\section*{How do I get the Tersoff--Tromp parameters from the shapes of silicide islands?}

I am modelling NiSi$_2$ islands on Si(001) as coherently strained rectangles of small misfit, with width $s$, length $t\ge s$ and height $h$. Leaving out terms independent of $s$ and $t$, I take the Tersoff--Tromp energy per volume,
\begin{equation}
\varepsilon=2G\left(\frac1s+\frac1t\right)-2ch\left[\frac1s\ln\frac{s}{qh}+\frac1t\ln\frac{t}{qh}\right].
\label{eq:energy}
\end{equation}
Here $G$, an energy per area, measures the surface cost of the island's rim; $c$, an energy per volume, measures the elastic relaxation; and $qh$ is the short-distance cutoff of the elastic interaction. The constants $G$, $c$ and $q$ are positive and unknown. My data, made for the exercise and rounded as readings are, describe four elongated islands and a square one:

\begin{center}
\begin{tabular}{cccc}
island & $h$ (nm) & $s$ (nm) & $t$ (nm)\\
\hline
1 & 2.50 & 249 & 743\\
2 & 3.05 & 120 & 971\\
3 & 3.90 & 121 & 190\\
4 & 5.00 & 45 & 1152\\
5 & 3.40 & 150 & 150
\end{tabular}
\end{center}

The errors are independent and have zero mean, with standard deviation $\sigma_p=2$ nm for each lateral dimension and $\sigma_h=0.05$ nm for each height. Which parameters can I infer, at what size does a square island start to elongate, and how do the errors carry through?

\section*{Answer}

You can infer $q$ and the length $\ell=G/c$. Multiplying $G$ and $c$ by a common factor multiplies $\varepsilon$ by that factor and moves none of its minima, so shapes cannot separate these two constants.

I use three premises. Equation~\eqref{eq:energy} holds for all five islands with the same constants. Each island has the shape of lowest energy at its own fixed height and area. Errors are propagated to first order.

\subsection*{From parameters to shapes}

Define the length
\begin{equation}
a_0=e\,q\,h\,\exp(\ell/h),
\label{eq:a0}
\end{equation}
where $e$ is the base of the natural logarithm. Substituting $G=ch[\ln(a_0/qh)-1]$ in Eq.~\eqref{eq:energy} gives
\begin{equation}
\varepsilon=f(s)+f(t),\qquad f(s)=-\frac{2ch}{s}\left(1+\ln\frac{s}{a_0}\right).
\end{equation}
The derivative $f'(s)=(2ch/s^2)\ln(s/a_0)$ changes from negative to positive at $a_0$. At fixed height the island of lowest energy per volume is therefore the square $s=t=a_0$.

Now fix the area $L^2=st$ as well, and write $s=Le^{-u}$, $t=Le^{u}$ with $u\ge0$. With $\lambda=\ln(L/a_0)$,
\begin{equation}
\varepsilon=-\frac{4ch}{L}\left[(1+\lambda)\cosh u-u\sinh u\right],
\end{equation}
and
\begin{equation}
\frac{\partial\varepsilon}{\partial u}=\frac{4ch}{L}\,[m(u)-\lambda]\sinh u,\qquad m(u)=u\coth u.
\end{equation}
The function $m$ starts at $m(0)=1$ and grows without bound, with slope $m'=(\sinh2u-2u)/(2\sinh^2u)>0$ for $u>0$. For $\lambda\le1$ the energy thus rises with $u$, and the square is the minimum. For $\lambda>1$ the energy first falls, and its minimum lies at the single root of $m(u)=\lambda$. The square becomes unstable to elongation above the side
\begin{equation}
L_c=e\,a_0=e^2q\,h\exp(\ell/h).
\label{eq:Lc}
\end{equation}

\subsection*{From one island to $a_0$}

For an elongated island the condition $m(u)=\lambda$ reads $\ln a_0=\ln L-u\coth u$. In terms of the aspect ratio $r=t/s=e^{2u}$ we have $\ln L=\ln s+u$ and $u(\coth u-1)=\ln r/(r-1)$, so
\begin{equation}
\ln a_0=\ln s-\frac{\ln r}{r-1}.
\label{eq:invert}
\end{equation}
Each elongated island yields its $a_0$ from its outline. The ratio $s/a_0$ tends to $e$ as $r\to1$ and to $1$ as $r\to\infty$. A square island yields the inequality $s\le L_c$ instead, so I keep island 5 out of the fit and use it as a check.

To propagate the errors, vary $\ln a_0=\ln L-m(u)$, using $\delta\ln L=(\delta\ln s+\delta\ln t)/2$ and $\delta u=(\delta\ln t-\delta\ln s)/2$:
\begin{equation}
\delta\ln a_0=(1-w)\,\delta\ln s+w\,\delta\ln t,\qquad
w=\frac{1-m'}{2}=\frac{r\ln r-r+1}{(r-1)^2}.
\label{eq:w}
\end{equation}
Since $m'>0$ and $r\ln r>r-1$ for $r>1$, the weight obeys $0<w<1/2$. The relative error of $a_0$ is a weighted mean of those of $s$ and $t$, with the larger weight on the width. The inversion therefore does not amplify errors, even close to the transition.

\subsection*{From several heights to $\ell$ and $q$}

Equation~\eqref{eq:a0} is a straight line in suitable variables:
\begin{equation}
y=\ln q+\ell x,\qquad x=\frac1h,\qquad y=\ln\frac{a_0}{h}-1.
\end{equation}
A height error moves both coordinates of a point. Its displacement from the true line is
\begin{equation}
\eta=\delta y-\ell\,\delta x=\delta\ln a_0+\left(\frac{\ell}{h}-1\right)\delta\ln h.
\end{equation}
With Eq.~\eqref{eq:w} and independent readings, the variance of $\eta$ is $\sigma^2=\alpha^2+\beta^2$, where
\begin{equation}
\alpha=\sigma_p\sqrt{\frac{(1-w)^2}{s^2}+\frac{w^2}{t^2}},\qquad
\beta=\left|\frac{\ell}{h}-1\right|\frac{\sigma_h}{h}.
\label{eq:parts}
\end{equation}
Evaluating $\beta$ needs a preliminary slope, for which I take the line through islands 1 and 4, $\ell\approx9.92$ nm. The four elongated islands then give:

\begin{center}
\begin{tabular}{cccccccc}
island & $r$ & $a_0$ (nm) & $y$ & $w$ & $\alpha$ & $\beta$ & $\sigma$\\
\hline
1 & 2.98 & 143.5 & 3.050 & 0.325 & 0.005 & 0.059 & 0.060\\
2 & 8.09 & 89.4 & 2.378 & 0.195 & 0.013 & 0.037 & 0.039\\
3 & 1.57 & 54.8 & 1.644 & 0.425 & 0.011 & 0.020 & 0.022\\
4 & 25.6 & 39.4 & 1.065 & 0.097 & 0.040 & 0.010 & 0.041
\end{tabular}
\end{center}

The height reading contributes the larger error for islands 1 to 3, and the lateral readings do so for island 4.

Give island $i$ the weight $p_i=1/\sigma_i^2$. Let $P=\sum_i p_i$, let bars denote weighted means, and put $D=\sum_i p_i(x_i-\bar x)^2$. Minimising $\chi^2=\sum_i p_i(y_i-\ln q-\ell x_i)^2$ gives
\begin{equation}
\ell=\frac1D\sum_i p_i(x_i-\bar x)\,y_i,\qquad \ln q=\bar y-\ell\bar x.
\end{equation}
The errors of these estimates are $\delta\ell=\sum_i p_i(x_i-\bar x)\eta_i/D$ and $\delta\ln q=\bar\eta-\bar x\,\delta\ell$. The mean $\bar\eta$ has variance $1/P$, and it is uncorrelated with $\delta\ell$ because $\sum_i p_i(x_i-\bar x)=0$. Hence
\begin{equation}
\mathrm{var}\,\ell=\frac1D,\qquad
\mathrm{var}\ln q=\frac1P+\frac{\bar x^2}{D},\qquad
\mathrm{cov}(\ell,\ln q)=-\frac{\bar x}{D}.
\label{eq:cov}
\end{equation}
For your data the model's parameters, with one standard deviation, are
\begin{equation}
\frac Gc=(10.0\pm0.3)\ \mathrm{nm},\qquad
q=0.395\pm0.034.
\end{equation}
The fit has $\chi^2=0.59$ for two degrees of freedom, and the correlation coefficient of $\ell$ and $\ln q$ is $-0.98$.

\subsection*{The transition size}

Equations~\eqref{eq:Lc} and \eqref{eq:cov} give, for an island outside the fit whose height is read as $h$,
\begin{equation}
\mathrm{var}\ln L_c=\frac1P+\frac{(1/h-\bar x)^2}{D}+\beta^2,
\end{equation}
with $\beta$ from Eq.~\eqref{eq:parts} at the fitted $\ell$. The first two terms come from the fit. Their sum is smallest at $h=1/\bar x=3.68$ nm, where it corresponds to a relative error of 0.017. This is smaller than the relative error of $q$, 0.087, because the anticorrelated errors of $\ln q$ and $\ell/h$ partly cancel.

At the height of island 5 the optimal side and the transition side are
\begin{equation}
a_0=(69.7\pm2.4)\ \mathrm{nm},\qquad
L_c=(189\pm6)\ \mathrm{nm}.
\end{equation}
Its side of 150 nm lies between them. The model thus predicts that island 5 has outgrown the optimal size but is still square, in agreement with your reading.

Compared with the transition side $L_c(h)$, the size $L=\sqrt{st}$ is larger for all four elongated islands, though only just for island 3, and smaller for the square island 5. The figure plots these sizes against height, with the curves $L_c(h)$ and $a_0(h)$ for the fitted $\ell=10.0$ nm and $q=0.395$. The values of $a_0$ inferred from the four outlines follow the lower curve, and both curves fall with height over this range, a factor $e$ apart.

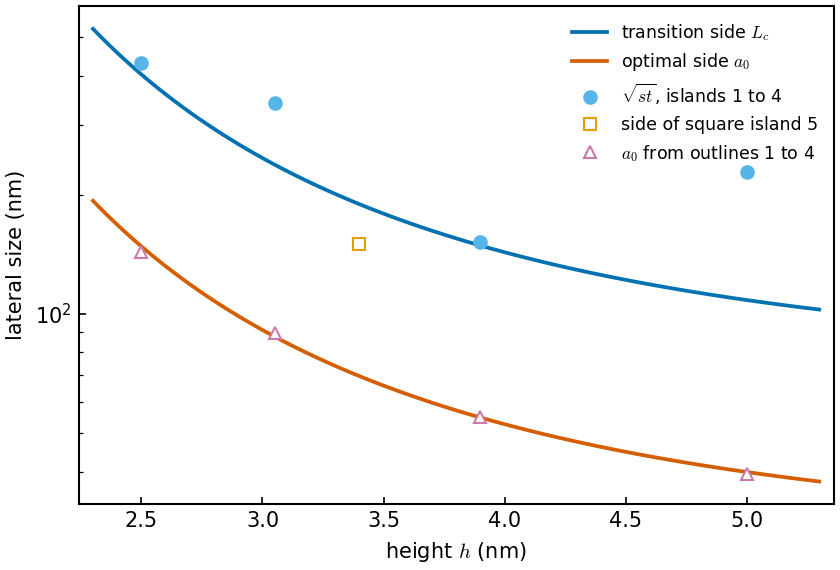

\subsection*{Calibration errors}

A scale error common to all islands is not among the independent errors treated above. If every lateral reading is multiplied by $k$, Eq.~\eqref{eq:invert} multiplies every $a_0$ by $k$, so at fixed weights $q$ becomes $kq$ and $\ell$ stays the same. If every height is multiplied by $k$, then $x$ becomes $x/k$ and $y$ becomes $y-\ln k$, so $\ell$ becomes $k\ell$ and $q$ becomes $q/k$. The residuals are unchanged in both cases, and $\chi^2$ cannot reveal either error. A relative error in the height calibration passes in full into $G/c$, while the lateral calibration drops out of it.